# Does my attenuated phase-shift film miss its transmission target, or is it just too thin?

**Question**

I'm working through an exercise on a silicon nitride based absorber for a half-wave attenuated phase-shift mask at a vacuum wavelength of 193 nm. The design asks for a phase shift of π relative to air and an intensity transmission of 20 percent. One test film gives the readings below. They are made up for the exercise and rounded as instrument data would be; the errors are independent standard errors.

| Reading | Value | Standard error |
|---|---|---|
| thickness $d$ | 57 nm | 1 nm |
| phase shift $\varphi$ relative to air | 170° | 1° |
| transmission $T$ relative to a clear opening | 22.7 percent | 0.3 percent |

The phase is too small and the transmission too high, so perhaps more film cures both. What are $n$ and $k$, how much film is missing, and will the thicker film meet the target? My thickness reading is the poorest of the three. Does it spoil the answer?

---

**Answer**

More film cures the phase but not, on these readings, the transmission. The thickness error doesn't enter that verdict at all, because the transmission at phase π depends on the optical constants through one ratio, and your phase and transmission readings give that ratio without $d$.

## The model

Take a uniform film of index $n+ik$ with $n>1$, normal incidence, time dependence $e^{-i\omega t}$, air of index 1, and no interface reflections. The substrate is common to the film and the clear opening, so it cancels. Relative to an air column of the same height, the film multiplies the amplitude by

$$
t=\exp\left[\frac{2\pi i}{\lambda}(n-1+ik)\,d\right].
$$

Its phase and squared modulus are

$$
\varphi=\frac{2\pi(n-1)d}{\lambda},\qquad T=\exp\left(-\frac{4\pi k d}{\lambda}\right).
$$

I take $\varphi$ to be the full phase, between 0 and $2\pi$, with no whole turns missing. It enters the formulas in radians.

Solve the first equation for $d$ and insert it in the second:

$$
T=e^{-2r\varphi},\qquad r\equiv\frac{k}{n-1}.
$$

The thickness is gone. At $\varphi=\pi$ the film has

$$
d_\pi=\frac{\lambda}{2(n-1)},\qquad T_\pi=e^{-2\pi r}.
$$

So $T_\pi$ fixes $r$, but not $n$ and $k$ separately. Multiply $n-1$ and $k$ by the same positive factor and divide $d$ by it: neither $\varphi$ nor $T$ changes. The thickness reading is what removes this freedom.

## Inverting the readings

With $L=-\ln T$, the inversion is

$$
r=\frac{L}{2\varphi},\qquad n=1+\frac{\varphi\lambda}{2\pi d},\qquad k=\frac{\lambda L}{4\pi d}.
$$

Your readings give

- $r$ = 0.2499
- $n$ = 2.599
- $k$ = 0.400

The missing thickness and the transmission once it has been added are

$$
a=d_\pi-d=d\left(\frac{\pi}{\varphi}-1\right),\qquad T_\pi=\exp\left(-\frac{\pi L}{\varphi}\right).
$$

They come to $a$ = 3.35 nm and $T_\pi$ = 20.80 percent.

## How the errors carry through

Write $s_x$ for the standard error of $x$, and work to first order in the errors. Taking logarithmic differentials of the inversion formulas, with $dL=-dT/T$, gives

$$
\frac{dn}{n-1}=\frac{d\varphi}{\varphi}-\frac{d(d)}{d},\qquad
\frac{dk}{k}=-\frac{dT}{TL}-\frac{d(d)}{d},
$$

where $d(d)$ is the change in thickness. Subtract the first from the second and the thickness term cancels:

$$
\frac{dr}{r}=-\frac{dT}{TL}-\frac{d\varphi}{\varphi}.
$$

Define the three relative contributions

$$
e_\varphi=\frac{s_\varphi}{\varphi},\qquad e_T=\frac{s_T}{TL},\qquad e_d=\frac{s_d}{d}.
$$

Here they are 0.59, 0.89 and 1.75 percent. Since the readings are independent, the contributions add in squares:

$$
\frac{s_n}{n-1}=\sqrt{e_\varphi^2+e_d^2},\qquad
\frac{s_k}{k}=\sqrt{e_T^2+e_d^2},\qquad
\frac{s_r}{r}=\sqrt{e_\varphi^2+e_T^2}.
$$

For the transmission at phase π, $\ln T_\pi=-2\pi r$ gives $s_{T_\pi}=2\pi T_\pi s_r$. For the missing thickness,

$$
s_a=\sqrt{\left(\frac{\pi}{\varphi}-1\right)^2s_d^2+\left(\frac{\pi d}{\varphi^2}\right)^2s_\varphi^2}.
$$

| Inferred quantity | Value | Standard error |
|---|---|---|
| $n$ | 2.599 | 0.030 |
| $k$ | 0.400 | 0.008 |
| $r=k/(n-1)$ | 0.2499 | 0.0027 |
| $a$ (nm) | 3.35 | 0.36 |
| $T_\pi$ (percent) | 20.80 | 0.35 |

The thickness error is the largest contribution to the errors of $n$ and $k$. In $a$ it is multiplied by the small factor $\pi/\varphi-1$ = 0.059, so the phase error dominates there.

**Don't compute the error of $r$ from the table's errors of $n$ and $k$ as if they were independent.** An overestimated thickness lowers both $n-1$ and $k$, which gives them the covariance

$$
\operatorname{cov}(n,k)=(n-1)\,k\,e_d^2
$$

and here a correlation coefficient of 0.85. Dropping the covariance would add $2e_d^2$ to the squared relative error of $r$. That would raise the error of $r$ from 0.0027 to 0.0067, and bring back a thickness error that the ratio doesn't contain.

## Will the thicker film meet the target?

The inferred $T_\pi$ lies 2.3 standard errors above the target. By a two-standard-error criterion, the film misses it.

Thickness can't repair this. For a given $r$, setting the phase to π already sets the transmission to $e^{-2\pi r}$. The target requires

$$
r_*=-\frac{\ln T_*}{2\pi},
$$

which is 0.2561 for $T_*$ = 20 percent. If a change of composition leaves $n$ fixed, $k$ must rise by the fraction

$$
g=\frac{r_*}{r}-1,\qquad s_g=\frac{r_*}{r}\,\frac{s_r}{r}.
$$

That is 2.5 ± 1.1 percent, again without any contribution from the thickness error. With $n$ unchanged, $d_\pi$ is unchanged too, so the corrected film still needs a total thickness of 60.4 nm.

At equal phase, film with the inferred ratio $r$ = 0.2499 transmits more than film with the required ratio $r_*$ = 0.2561; the plot shows $T$ against $\varphi$ as the thickness grows with each ratio held fixed. Adding film moves your test film down the upper curve, which is still above the target of 20 percent when the phase reaches π. The lower curve meets the target there.

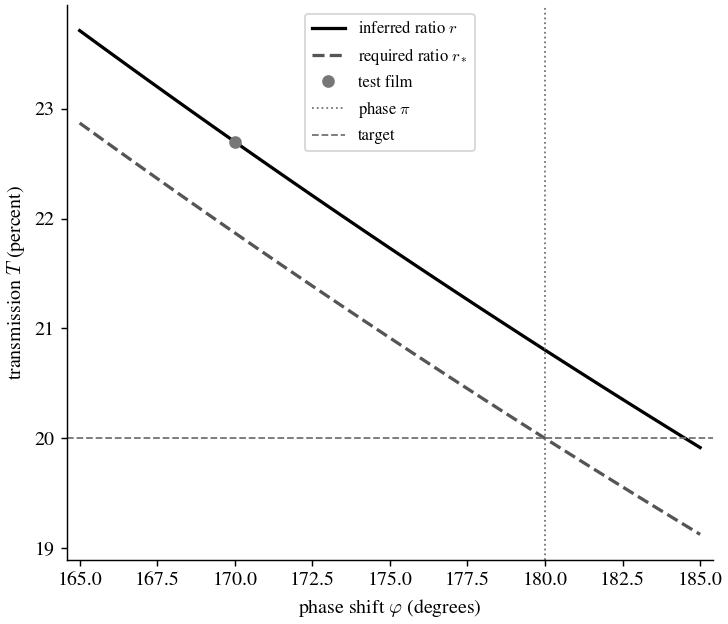

In short: add the missing thickness to correct the phase, and raise $k/(n-1)$ to correct the transmission. A better thickness measurement would sharpen $n$ and $k$ individually, but to sharpen the verdict on the target you need better readings of $\varphi$ and $T$.